Dear colleague,

Consider weak quenched disorder that is independent from bond to bond or from site to site, and whose effect is to shift the local critical temperature $T_c$. Such disorder dies out near a critical point if $d\nu>2$ and grows if $d\nu<2$. Here $d$ is the dimension and $\nu$ the correlation-length exponent of the pure system. A model of your diluted Ising layer, with $d=2$ and $\nu=1$, lies on the border. On a cell of four bonds, the growth factor of weak disorder follows in closed form, to first order in its variance, for both cases and the border.

### The general statement

Take a continuous transition with correlation length $\xi\propto|t|^{-\nu}$, where $t=(T-T_c)/T_c$. I define $\alpha$ throughout by the hyperscaling relation $\alpha=2-d\nu$. Let the disorder be frozen and independent from bond to bond or from site to site, with a small variance $v$. Assign to each region a local $T_c$ that depends smoothly on the mean of its random variables.

A correlation volume contains $N\propto\xi^d$ such variables, and their mean has variance $v/N$. The relative fluctuation of the local $T_c$ is therefore $\delta t\propto\sqrt v\,\xi^{-d/2}$. Its ratio to the distance from the transition is

$$R=\frac{\delta t}{|t|}\propto\sqrt v\,|t|^{d\nu/2-1}=\sqrt v\,|t|^{-\alpha/2}. \tag{1}$$

For $d\nu>2$, that is $\alpha<0$, the ratio vanishes as $t\to0$, and the pure critical behaviour is self-consistent. For $d\nu<2$ it diverges, and different correlation volumes come to lie on different sides of their local transitions. This is the Harris criterion.

### A cell of four bonds

Join two end sites by two parallel paths, each made of two bonds and a middle site. Bonds 1 and 2 form one path, and bonds 3 and 4 the other. Build a lattice by replacing every bond with such a cell, $n$ times over. Its ends are then $L=2^n$ bond lengths apart, and it has $N=4^n=L^2$ bonds. With the dimension defined by $N=L^d$, this diamond lattice has $d=2$.

To have an adjustable $\nu$, I put on each site a Potts spin with $q$ states. Bond $i$ contributes the Boltzmann weight $w_i=e^{K_i}$ if its two spins agree and 1 if they differ. The coupling $K_i\ge0$ is a bond energy divided by $k_BT$. The case $q=2$ is the Ising model, with Ising coupling $K_i/2$.

Sum over the middle spin of the first path. Equal end spins give $w_1w_2+q-1$, and unequal ones give $w_1+w_2+q-2$. The ratio of the two is the weight of a single effective bond. The weights of parallel paths multiply, so the cell acts as one bond of coupling

$$K'=\ln\frac{w_1w_2+q-1}{w_1+w_2+q-2}+\ln\frac{w_3w_4+q-1}{w_3+w_4+q-2}. \tag{2}$$

This step halves all lengths, and I take it as the definition of the model for any real $q>0$. Different cells share no bond. Independent, identically distributed couplings thus remain so after each step.

### The pure critical point

Set all four weights equal to $z^2$. The fixed-point condition $K'=K$ becomes $z(2z^2+q-2)=z^4+q-1$, which factorises as

$$(z-1)\left[(z-1)^2(z+1)-q\right]=0.$$

The root $z=1$ is infinite temperature. The critical point is

$$q=(z-1)^2(z+1),\qquad K^*=2\ln z. \tag{3}$$

For $z>1$ this expression for $q$ rises monotonically from zero to infinity, so each $q$ has one critical point, and $z$ can serve as the parameter of the model.

To differentiate (2), write $A=w_1w_2/(w_1w_2+q-1)$ and $B=w_1/(w_1+w_2+q-2)$. Then

$$\frac{\partial K'}{\partial K_1}=A-B,\qquad \frac{\partial^2K'}{\partial K_1^2}=(A-B)(1-A-B).$$

At the critical point $A=z^3/D$ and $B=z^2/D$, with $D=2z^2+q-2=(z+1)^2(z-1)$. The four bonds are equivalent, so for each of them

$$\frac{\partial K'}{\partial K_i}=\frac\lambda4,\qquad \frac{\partial^2K'}{\partial K_i^2}=-\frac{\lambda}{4(z^2-1)},\qquad \lambda=\left(\frac{2z}{z+1}\right)^2. \tag{4}$$

A small shift common to all four couplings is multiplied by $\lambda>1$ in one step, while the correlation length is halved. Hence $\lambda^{-\nu}=1/2$, or

$$\nu=\frac{\ln2}{\ln\lambda}. \tag{5}$$

### Weak disorder in the cell

Now let $K_i=K^*+\delta_i$, with independent, small and bounded deviations $\delta_i$ of mean $m$ and variance $v$. I work to second order in the deviations and count $m$ as being of order $v$. Expand (2) with the derivatives (4). The mixed products $\delta_i\delta_j$ average to $m^2$ and drop out at this order, which leaves

$$m'=\lambda m-\frac{\lambda\,v}{2(z^2-1)},\qquad v'=4\left(\frac\lambda4\right)^2v=\Lambda v,\qquad \Lambda=\frac{\lambda^2}{4}. \tag{6}$$

The four contributions $\lambda/4$ add linearly in the mean and in quadrature in the variance. The term in $v$ in the first equation is absorbed by the variable

$$u=m-\kappa v,\qquad \kappa=\frac{z+1}{2(z-1)(2z+1)},$$

which obeys $u'=\lambda u$. The critical line is $u=0$, so disorder raises the critical mean coupling by $\kappa v$. Near that line $u$ is proportional to $-t$.

Define the renormalisation-group eigenvalue $y_v$ of the variance by $\Lambda=2^{y_v}$. With $\lambda=2^{1/\nu}$ and $4=2^d$, equation (6) gives

$$y_v=\frac2\nu-d=\frac\alpha\nu. \tag{7}$$

The same steps hold for any cell of $b^d$ equivalent bonds that rescales lengths by a factor $b$. Each bond then carries the derivative $\lambda/b^d$, with $\lambda=b^{1/\nu}$, and the variance is multiplied by $\lambda^2/b^d=b^{2/\nu-d}$.

To recover (1), start at a small $u$ and follow the linear flow until $\lambda^n|u|=1$. The length reached is the correlation length, $\xi=2^n=|u|^{-\nu}$. The variance at that scale is

$$v\Lambda^n=v\,\xi^{\alpha/\nu}=\frac{v}{|u|^{\alpha}}=\frac{v/\xi^d}{u^2}. \tag{8}$$

Disorder thus enters through the combination $v/|u|^\alpha$, which means that its crossover exponent is $\alpha$. The last form in (8) is the variance of the mean coupling of $\xi^d$ bonds, divided by the squared distance from the critical point. The renormalised variance of the cell is therefore the $R^2$ of the counting argument.

### Numbers for the cell

By (6) the border $\Lambda=1$ lies at $\lambda=2$, where $\nu=1$ and $\alpha=0$. Equations (4) and (3) place it at $z=1+\sqrt2$ and $q=4+2\sqrt2$. Since $\lambda$ rises with $z$, weak disorder is irrelevant for smaller $q$ and relevant for larger $q$.

There is a rational example on each side. For $q=3$ we have $z=2$, $\lambda=16/9$ and $\Lambda=(8/9)^2$. For $q=16$ we have $z=3$, $\lambda=9/4$ and $\Lambda=(9/8)^2$. For Ising spins, $z$ is the real root of $z^3=z^2+z+1$.

You can check (6) without any expansion. Give each bond the value $K^*+\sigma$ or $K^*-\sigma$ with equal probability, so that $v=\sigma^2$, and take an assumed $\sigma$ = 0.1. Evaluating (2) for all $2^4$ configurations gives the last column of the table.

| $q$ | $z$ | $\lambda$ | $\nu$ | $\alpha$ | $\Lambda$ | $v'/v$ by enumeration |
|---|---|---|---|---|---|---|
| 2 | 1.839 | 1.679 | 1.338 | -0.677 | 0.704 | 0.705 |
| 3 | 2 | 1.778 | 1.205 | -0.409 | 0.790 | 0.790 |
| $4+2\sqrt2$ | 2.414 | 2 | 1 | 0 | 1 | 0.999 |
| 16 | 3 | 2.250 | 0.855 | 0.290 | 1.266 | 1.264 |

The last two columns agree to within one percent. Ising spins on this lattice have $\nu>1$ and fall on the irrelevant side. It is the third row that shares $d=2$ and $\nu=1$ with the square Ising layer treated below.

The number of states $q$ varies continuously in the plot, which shows $\Lambda$ from (6) and $\nu$ from (5), together with the four enumerated values of $v'/v$ for $\sigma$ = 0.1. As $q$ increases, $\nu$ falls and $\Lambda$ rises, and both pass through one at $q=4+2\sqrt2$. Weak disorder dies out to the left of this crossing and grows to the right of it.

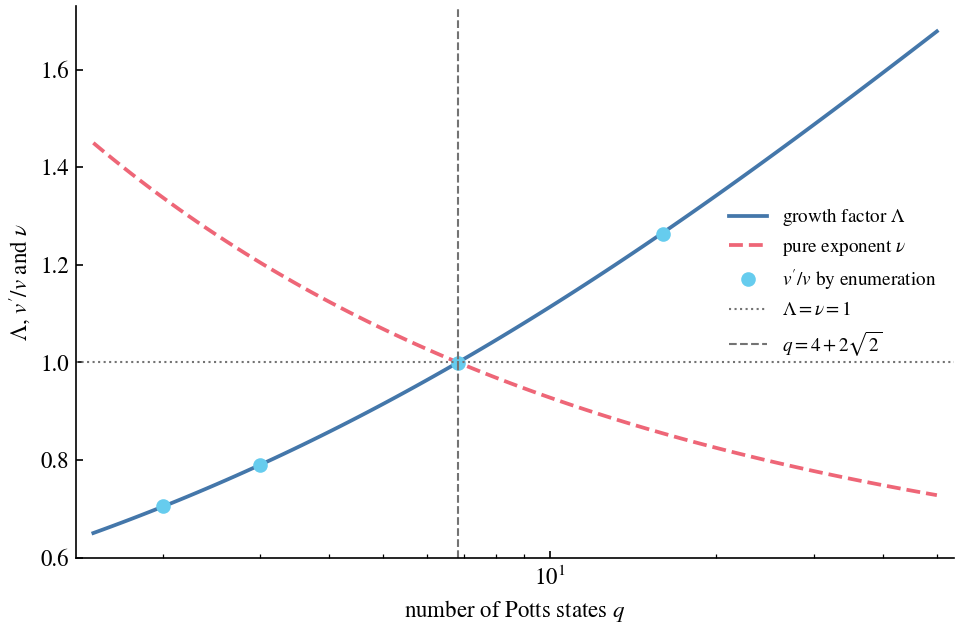

Under the linear flow, each increase of length by a factor of 7.69 halves the variance for $q=3$ and doubles it for $q=16$. In the latter case, setting (8) equal to one defines the crossover. With the assumed $\sigma$ it lies at $|u|=v^{1/\alpha}$ = 1.3 × 10⁻⁷, or at a correlation length of 7.7 × 10⁵ bond lengths.

### The Chayes bound

For the disordered system itself there is an inequality that needs no expansion in $v$. Let a sample of size $L$ contain $N\propto L^d$ independent two-valued variables, such as strong and weak bonds or occupied and empty sites. Each takes its first value with probability $p$. Let $\chi$ be 1 if the sample has some chosen property and 0 otherwise, with $\chi$ fixed by the configuration alone. Write $P_L(p)=\langle\chi\rangle$ for its average over the disorder.

A configuration in which $k$ variables take the first value has probability $p^k(1-p)^{N-k}$. Differentiating with respect to $p$ multiplies this by $(k-Np)/[p(1-p)]$. Since $\langle k\rangle=Np$,

$$\frac{dP_L}{dp}=\frac{\langle(\chi-P_L)(k-Np)\rangle}{p(1-p)}. \tag{9}$$

The variances of $\chi$ and $k$ are $P_L(1-P_L)$ and $Np(1-p)$. The Cauchy–Schwarz inequality then gives

$$\left|\frac{dP_L}{dp}\right|\le\sqrt{\frac{N\,P_L(1-P_L)}{p(1-p)}}\le C\,L^{d/2}. \tag{10}$$

The constant $C$ is independent of $L$ and $p$ on any closed interval of $p$ that excludes 0 and 1.

Suppose that the property marks a transition at $0<p_c<1$ in the following sense. At $p_c$, the probability $P_L$ is at least some $P_0>0$ for all $L$. On one side of $p_c$, it tends to zero as $L\to\infty$. On that side define the finite-size length $\xi_{\rm FS}(p)$ as the smallest $L$ for which $P_L(p)\le P_0/2$. At this size the probability changes by at least $P_0/2$ between $p_c$ and $p$, so (10) requires

$$\frac{P_0}{2}\le C\,\xi_{\rm FS}^{d/2}\,|p-p_c|.$$

If $-\ln\xi_{\rm FS}/\ln|p-p_c|$ has a limit $\nu_{\rm FS}$ as $p\to p_c$, it follows that

$$\nu_{\rm FS}\ge\frac2d. \tag{11}$$

This is the bound of Chayes, Chayes, Fisher and Spencer. It carries over to the temperature exponent if the phase boundary $T_c(p)$ has a finite, nonzero slope and $\xi_{\rm FS}$ diverges with the same power along every line that crosses it.

For $q=16$ the pure exponent, 0.855, is smaller than $2/d=1$. It therefore cannot be the finite-size exponent of the model with two bond strengths, however small their difference.

### The bound in the cell

The same cell gives $\nu_{\rm FS}$ in closed form for a diluted lattice at zero temperature. Let each bond be present ($K=\infty$) with probability $p$ and absent ($K=0$) otherwise. By (2), the effective bond is present if at least one path is intact, and absent if neither is. Its probability is

$$p'=1-(1-p^2)^2,\qquad p'-p=p(1-p)(p^2+p-1).$$

The critical point is $p_c=(\sqrt5-1)/2$ = 0.618, and the slope of the map there is

$$\lambda_p=4p_c(1-p_c^2)=6-2\sqrt5.$$

Choose as the property that the two ends of the lattice are connected. Then $P_L$ is the $n$-fold iterate of the map. It equals $p_c$ at the critical point for every $L$, and it tends to zero for $p<p_c$. The premises of (11) hold with $P_0=p_c$.

At $p_c$ the slope of $P_L$ is $\lambda_p^n$, and the first bound in (10) equals $\sqrt N=2^n$. The inequality thus reduces to $\lambda_p\le2$, and the cell has $\lambda_p$ = 1.53. The probability falls to $p_c/2$ when $\lambda_p^n|p-p_c|$ reaches order one, so $\nu_{\rm FS}=\ln2/\ln\lambda_p$ = 1.64, above the bound of 1.

By (9), the squared correlation coefficient of $\chi$ and $k$ in one cell at $p_c$ is $\lambda_p^2/4$ = 0.584. This is the combination that appeared as $\Lambda$ in (6). At the pure fixed point it is a growth factor and can lie on either side of one, which gives the Harris criterion. At the diluted fixed point it is a squared correlation coefficient and cannot exceed one, which gives the Chayes bound.

### A model of your layer

Take a square lattice of spacing $a$ with nearest-neighbour Ising coupling $j=J/k_BT$, where $\mp J$ is the energy of a parallel or antiparallel pair. Onsager's solution gives the correlation length along an axis above $T_c$ as

$$\frac a\xi=-\ln\tanh j-2j.$$

The right side vanishes at $j_c=\tfrac12\ln(1+\sqrt2)$, where its slope with respect to $j$ is $-4$. With $j=j_c/(1+t)$ this gives $a/\xi=4j_ct$ to first order in $t$, so $\nu=1$.

Let each site be magnetic with probability $x$, independently of the others. In a square of side $\xi$ the magnetic fraction has the standard deviation $\sqrt{x(1-x)}\,a/\xi$. Write $S=d\ln T_c/dx$, measure $t$ from the $T_c$ of the mean composition, and use the pure $\xi$ as in (1). Then

$$\delta t=S\sqrt{x(1-x)}\,\frac a\xi,\qquad \lim_{t\to0^+}R=4j_cS\sqrt{x(1-x)}. \tag{12}$$

For $x$ = 0.98 and an assumed $S$ = 1.5, the model gives:

| $t$ | $\xi/a$ | $\delta t$ | $R$ |
|---|---|---|---|
| 0.01 | 57.1 | 0.00368 | 0.368 |
| 0.001 | 568 | 3.70 × 10⁻⁴ | 0.370 |

The limit in (12) is 0.370. On approaching the transition, the fluctuation of the local $T_c$ shrinks in proportion to $t$, as it does in the cell with $\Lambda=1$. The disorder is marginal: to first order in its variance it neither grows nor decays, and the limiting $R$ is set by the composition through (12). Under the premises of (11), the diluted layer has $\nu_{\rm FS}\ge1$, which admits the pure Ising value and excludes every smaller one.

With best regards